# Hard–soft acid–base rule for the double exchange reaction

Two acids (electron acceptors) $\mathrm A_h,\mathrm A_s$ and two bases (electron donors) $\mathrm B_h,\mathrm B_s$ can be paired in two ways. The labels $h$ and $s$ stand for hard and soft. The double exchange reaction turns the mixed pairing into the matched one:

$$
\mathrm A_h\mathrm B_s+\mathrm A_s\mathrm B_h\;\longrightarrow\;\mathrm A_h\mathrm B_h+\mathrm A_s\mathrm B_s .\tag{1}
$$

The reaction energy $\Delta E$ is the energy of the products minus that of the reactants. The hard–soft acid–base rule is the statement $\Delta E<0$, derived here in the quadratic charge-transfer model.

## 1. Conventions and premises

A fragment X is an atom, ion or molecule with a reference electron number and a fixed external potential $v(\mathbf r)$ set by its nuclei. Let $n$ be the number of electrons added to the reference state; $n<0$ means removal. The vertical ionisation energy and electron affinity are differences of ground-state energies:

$$
\mathrm{IE}=E_X(-1)-E_X(0),\qquad \mathrm{EA}=E_X(0)-E_X(1).
$$

**P1 (quadratic energy).** For $-1\le n\le 1$ the model energy of a fragment is the parabola through its ground-state energies at $n=-1,0,1$:

$$
E_X(n)=E_X^0+\mu_X n+\tfrac12\eta_X n^2 .\tag{2}
$$

The coefficients are the chemical potential and the hardness,

$$
\mu_X=\left(\frac{\partial E_X}{\partial n}\right)_{v,\;n=0},\qquad
\eta_X=\left(\frac{\partial^2 E_X}{\partial n^2}\right)_{v}.
$$

By convention the hardness is the full second derivative, with no factor $\tfrac12$. Setting $n=-1$ and $n=1$ in (2) gives $\mathrm{IE}=-\mu_X+\eta_X/2$ and $\mathrm{EA}=-\mu_X-\eta_X/2$. Their sum and difference yield

$$
\mu_X=-\tfrac12(\mathrm{IE}+\mathrm{EA}),\qquad \eta_X=\mathrm{IE}-\mathrm{EA}.
$$

After gaining $n$ electrons the fragment has chemical potential $\mu_X+\eta_X n$. A harder fragment therefore changes its chemical potential more per electron transferred.

**P2 (additive pairs).** The energy of a pair AB is the sum of the two fragment energies (2), each with the parameters of the isolated fragment. The pair conserves its electron number: if A gains $n$ electrons, B loses $n$. Different pairs do not interact.

**P3 (ground state).** The transfer $n$ is a continuous variable and takes the value that minimises the energy of the pair.

**P4 (equal strengths).** Both acids have the chemical potential $\mu_A$, both bases have $\mu_B$, and

$$
\Delta\mu\equiv\mu_B-\mu_A>0 .
$$

**P5 (ordered hardnesses).** The acids have hardnesses $a_h>a_s>0$ and the bases $b_h>b_s>0$.

**P6 (range).** $\Delta\mu\le a_s+b_s$. Section 2 shows that this keeps every transfer inside the interval of P1.

## 2. Charge transfer in one pair

Take an acid of hardness $a$ and a base of hardness $b$. By P1 and P2,

$$
\begin{aligned}
E_{AB}(n)&=E_A(n)+E_B(-n)\\
&=E_A^0+E_B^0+\mu_A n+\tfrac12 a n^2-\mu_B n+\tfrac12 b n^2\\
&=E_A^0+E_B^0-\Delta\mu\,n+\tfrac12(a+b)\,n^2 .
\end{aligned}
$$

Complete the square:

$$
E_{AB}(n)=E_A^0+E_B^0+\frac{a+b}{2}\left(n-\frac{\Delta\mu}{a+b}\right)^2-\frac{\Delta\mu^2}{2(a+b)} .
$$

Here $\Delta\mu^2$ means $(\Delta\mu)^2$. Since $a+b>0$ by P5, the term containing $n$ is non-negative and vanishes at a single point. That point is the minimum required by P3:

$$
n^*=\frac{\Delta\mu}{a+b}.\tag{3}
$$

By P4, $n^*>0$: electrons pass from the base to the acid. By P5 and P6, $a+b\ge a_s+b_s\ge\Delta\mu$ for each of the four pairs, so $n^*\le1$. Both fragments thus stay in the range of (2).

Define the charge-transfer energy as the minimum energy measured from the separated fragments:

$$
w(a,b)\equiv E_{AB}(n^*)-E_A^0-E_B^0=-\frac{\Delta\mu^2}{2(a+b)}=-\tfrac12\,\Delta\mu\,n^* .\tag{4}
$$

It is negative, and at fixed $\Delta\mu$ its magnitude falls as the hardness sum grows.

Inserting (3) into the chemical potentials of the two charged fragments gives

$$
\mu_A+a\,n^*=\mu_B-b\,n^*=\frac{b\,\mu_A+a\,\mu_B}{a+b}\equiv\mu_{AB}.\tag{5}
$$

The minimum is therefore the state in which the two chemical potentials have become equal.

## 3. Energy of the double exchange

Abbreviate

$$
\sigma_{ij}=a_i+b_j,\qquad w_{ij}=w(a_i,b_j),\qquad i,j\in\{h,s\},
$$

where the first index labels the acid and the second the base. Also write

$$
\delta a=a_h-a_s,\qquad \delta b=b_h-b_s,\qquad S=a_h+a_s+b_h+b_s .
$$

**Step 1: cancel the reference energies.** By P2 the energy of each side of (1) is the sum of two pair energies. Each of the four fragments occurs once on each side, so all the $E_X^0$ drop out:

$$
\Delta E=w_{hh}+w_{ss}-w_{hs}-w_{sh}.\tag{6}
$$

The same cancellation removes any added pair energy of the form $c_i+c'_j$, with one constant for each acid and one for each base. The result below thus holds also when P2 is widened by such terms.

**Step 2: factor out the driving force.** By P4 all four pairs share one $\Delta\mu$. Insert (4) into (6):

$$
\Delta E=-\frac{\Delta\mu^2}{2}\left[\frac1{\sigma_{hh}}+\frac1{\sigma_{ss}}-\frac1{\sigma_{hs}}-\frac1{\sigma_{sh}}\right].\tag{7}
$$

**Step 3: add the fractions on each side.** Each pairing contains every hardness once, so

$$
\sigma_{hh}+\sigma_{ss}=\sigma_{hs}+\sigma_{sh}=S .
$$

The two sums of fractions therefore have the same numerator:

$$
\frac1{\sigma_{hh}}+\frac1{\sigma_{ss}}=\frac{S}{\sigma_{hh}\sigma_{ss}},\qquad
\frac1{\sigma_{hs}}+\frac1{\sigma_{sh}}=\frac{S}{\sigma_{hs}\sigma_{sh}} .
$$

Over a common denominator the bracket in (7) becomes

$$
S\;\frac{\sigma_{hs}\sigma_{sh}-\sigma_{hh}\sigma_{ss}}{\sigma_{hh}\,\sigma_{hs}\,\sigma_{sh}\,\sigma_{ss}} .\tag{8}
$$

**Step 4: factorise the numerator.** Expand both products:

$$
\begin{aligned}
\sigma_{hs}\sigma_{sh}&=(a_h+b_s)(a_s+b_h)=a_ha_s+a_hb_h+a_sb_s+b_hb_s,\\
\sigma_{hh}\sigma_{ss}&=(a_h+b_h)(a_s+b_s)=a_ha_s+a_hb_s+a_sb_h+b_hb_s .
\end{aligned}
$$

The terms $a_ha_s$ and $b_hb_s$ cancel in the difference, which leaves

$$
\sigma_{hs}\sigma_{sh}-\sigma_{hh}\sigma_{ss}=a_h(b_h-b_s)-a_s(b_h-b_s)=\delta a\,\delta b .\tag{9}
$$

**Step 5: collect.** Put (9) into (8), and (8) into (7):

$$
\boxed{\;\Delta E=-\frac{\Delta\mu^2}{2}\,
\frac{(a_h-a_s)(b_h-b_s)(a_h+a_s+b_h+b_s)}{(a_h+b_h)(a_h+b_s)(a_s+b_h)(a_s+b_s)}\;}\tag{10}
$$

**Step 6: read off the sign.** By P4, $\Delta\mu^2>0$. By P5 both differences, the total $S$ and the four sums in the denominator are positive. Hence, under P1–P6,

$$
\Delta E<0 .
$$

Among acids of equal chemical potential and bases of equal chemical potential, the pairing of hard with hard and soft with soft has the lower energy.

If hardness is defined instead as half the second derivative, each $a$ and $b$ in (10) is replaced by twice the new quantity. The numerator is of third degree and the denominator of fourth, so the prefactor $\Delta\mu^2/2$ becomes $\Delta\mu^2/4$.

## 4. Consequences

**Which pair drives the exchange.** P5 places both $\sigma_{hs}$ and $\sigma_{sh}$ between $\sigma_{ss}$ and $\sigma_{hh}$. By (4),

$$
w_{ss}<w_{hs}<w_{hh}<0,\qquad w_{ss}<w_{sh}<w_{hh}<0 .
$$

The products thus contain the most stabilised and the least stabilised of the four pairs. Group (6) by acid, using $\sigma_{hh}-\sigma_{hs}=\sigma_{sh}-\sigma_{ss}=\delta b$:

$$
w_{hh}-w_{hs}=+\frac{\Delta\mu^2\,\delta b}{2\,\sigma_{hh}\sigma_{hs}},\qquad
w_{ss}-w_{sh}=-\frac{\Delta\mu^2\,\delta b}{2\,\sigma_{sh}\sigma_{ss}} .\tag{11}
$$

The hard acid loses stabilisation when it takes the hard base. The soft acid gains stabilisation when it takes the soft base. The gain exceeds the loss because $\sigma_{sh}\sigma_{ss}<\sigma_{hh}\sigma_{hs}$. In this model the exchange is driven by the formation of the soft–soft pair.

**Total transfer.** Let $\Delta n=n^*_{hh}+n^*_{ss}-n^*_{hs}-n^*_{sh}$. The last form of (4), inserted into (6), gives

$$
\Delta E=-\tfrac12\,\Delta\mu\,\Delta n .\tag{12}
$$

So $\Delta n>0$: the matched pairing moves more electrons from the bases to the acids than the mixed one.

**Bounds.** Differentiate (4) at fixed $\Delta\mu$:

$$
\frac{\partial w}{\partial a}=\frac{\Delta\mu^2}{2(a+b)^2},\qquad
\frac{\partial^2w}{\partial a\,\partial b}=-\frac{\Delta\mu^2}{(a+b)^3}.
$$

Equation (6) is the alternating sum of $w$ over the corners of a rectangle in the $(a,b)$ plane. The fundamental theorem of calculus, applied once in each variable, turns it into

$$
\Delta E=-\Delta\mu^2\int_{a_s}^{a_h}\!da\int_{b_s}^{b_h}\frac{db}{(a+b)^3}.
$$

The rectangle has area $\delta a\,\delta b$, and in its interior $\sigma_{ss}<a+b<\sigma_{hh}$. Therefore

$$
\frac{\Delta\mu^2\,\delta a\,\delta b}{\sigma_{hh}^3}<|\Delta E|<\frac{\Delta\mu^2\,\delta a\,\delta b}{\sigma_{ss}^3}.\tag{13}
$$

At fixed $a_s$, $b_s$ and $\Delta\mu$, the preference vanishes when either hardness difference tends to zero. When both do, the bounds merge and $\Delta E/(\delta a\,\delta b)\to-\Delta\mu^2/\sigma_{ss}^3$.

## 5. The role of equal chemical potentials

Relax P4 for one fragment: give the hard acid the chemical potential $\mu_A-\varepsilon$ with $\varepsilon\ge0$, which makes it the stronger acceptor. Require $\Delta\mu+\varepsilon\le\sigma_{hs}$, so that by (3) neither of its transfers exceeds one electron.

The two pairs containing $\mathrm A_h$ now have the driving force $\Delta\mu+\varepsilon$, and the other two are unchanged. Adding the two parts of (11) with this replacement gives

$$
\Delta E(\varepsilon)=\frac{\delta b}{2}\left[\frac{(\Delta\mu+\varepsilon)^2}{\sigma_{hh}\sigma_{hs}}-\frac{\Delta\mu^2}{\sigma_{sh}\sigma_{ss}}\right].
$$

This increases with $\varepsilon$ and passes through zero at

$$
\varepsilon_c=\Delta\mu\left(\sqrt{\frac{\sigma_{hh}\sigma_{hs}}{\sigma_{sh}\sigma_{ss}}}-1\right)>0 .\tag{14}
$$

At that point the larger of the two transfers to the hard acid is

$$
\frac{\Delta\mu+\varepsilon_c}{\sigma_{hs}}=\frac{\Delta\mu}{\sigma_{ss}}\sqrt{\frac{\sigma_{hh}\sigma_{ss}}{\sigma_{hs}\sigma_{sh}}}<1 ,
$$

because the first factor is at most 1 by P6 and the square root is below 1 by (9). The sign change therefore lies inside the allowed range. The matched pairing is favoured for $0\le\varepsilon<\varepsilon_c$ and the mixed pairing for $\varepsilon>\varepsilon_c$. Without P4, the ordering of the hardnesses does not fix the sign of $\Delta E$.

## 6. Numerical illustration: LiBr + CuF → LiF + CuBr

Model the reaction by four isolated pairs obeying P1–P6. Assign Li⁺ and Cu⁺ the roles of $\mathrm A_h$ and $\mathrm A_s$, and F⁻ and Br⁻ the roles of $\mathrm B_h$ and $\mathrm B_s$. This assignment, the equal chemical potentials and the round values below are assumed. The results belong to the model, not to the real halides.

| Fragment | Role | Assumed $\mu$ (eV) | Assumed $\eta$ (eV) |
|---|---|---|---|
| Li⁺ | $\mathrm A_h$ | −14 | 20 |
| Cu⁺ | $\mathrm A_s$ | −14 | 12 |
| F⁻ | $\mathrm B_h$ | −3 | 14 |
| Br⁻ | $\mathrm B_s$ | −3 | 8 |

The driving force is $\Delta\mu$ = 11 eV. It lies below $\sigma_{ss}$ = 20 eV, so P6 holds. Equations (3), (5) and (4) give:

| Pair | Side | $\sigma$ (eV) | $n^*$ | $\mu_{AB}$ (eV) | $w$ (eV) |
|---|---|---|---|---|---|
| LiBr ($hs$) | reactant | 28 | 0.3929 | −6.14 | -2.1607 |
| CuF ($sh$) | reactant | 26 | 0.4231 | −8.92 | -2.3269 |
| LiF ($hh$) | product | 34 | 0.3235 | −7.53 | -1.7794 |
| CuBr ($ss$) | product | 20 | 0.5500 | −7.40 | -3.0250 |

The charge-transfer energies add to -4.4876 eV for the reactants and -4.8044 eV for the products. Their difference (6) is -0.3168 eV.

The closed form (10), with $\delta a$ = 8 eV, $\delta b$ = 6 eV and $S$ = 54 eV, gives the same value:

$\Delta E$ = **-0.3168 eV**, or −30.6 kJ/mol.

Its magnitude lies between the bounds (13), 0.148 eV and 0.726 eV. By (12) the exchange raises the total transfer by $\Delta n$ = 0.0576 electrons. By (14) the model reaction stays downhill until the chemical potential of the Li⁺ fragment is lowered by $\varepsilon_c$ = 3.88 eV.

By (11), replacing Br⁻ by F⁻ on Li⁺ costs 0.3813 eV, while replacing F⁻ by Br⁻ on Cu⁺ releases 0.6981 eV. The formation of the soft–soft pair CuBr thus makes LiF + CuBr the lower-energy side of the model reaction.

The plot below shows $\Delta E(\varepsilon)$ and its two parts when the chemical potential of Li⁺ is lowered by $\varepsilon$, with $\Delta\mu$ = 11 eV and the four hardnesses held fixed. The cost of replacing Br⁻ by F⁻ on Li⁺ grows as $(\Delta\mu+\varepsilon)^2$, while the energy released on Cu⁺ stays at 0.6981 eV. The two balance at $\varepsilon_c$ = 3.88 eV, beyond which the mixed pairing LiBr + CuF has the lower energy.

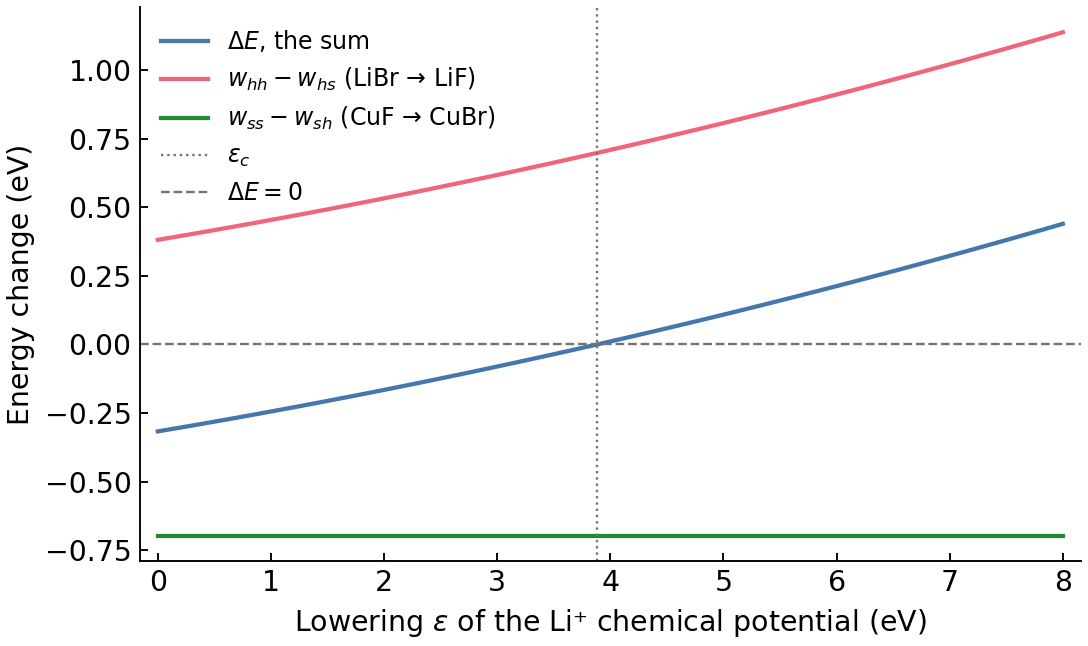

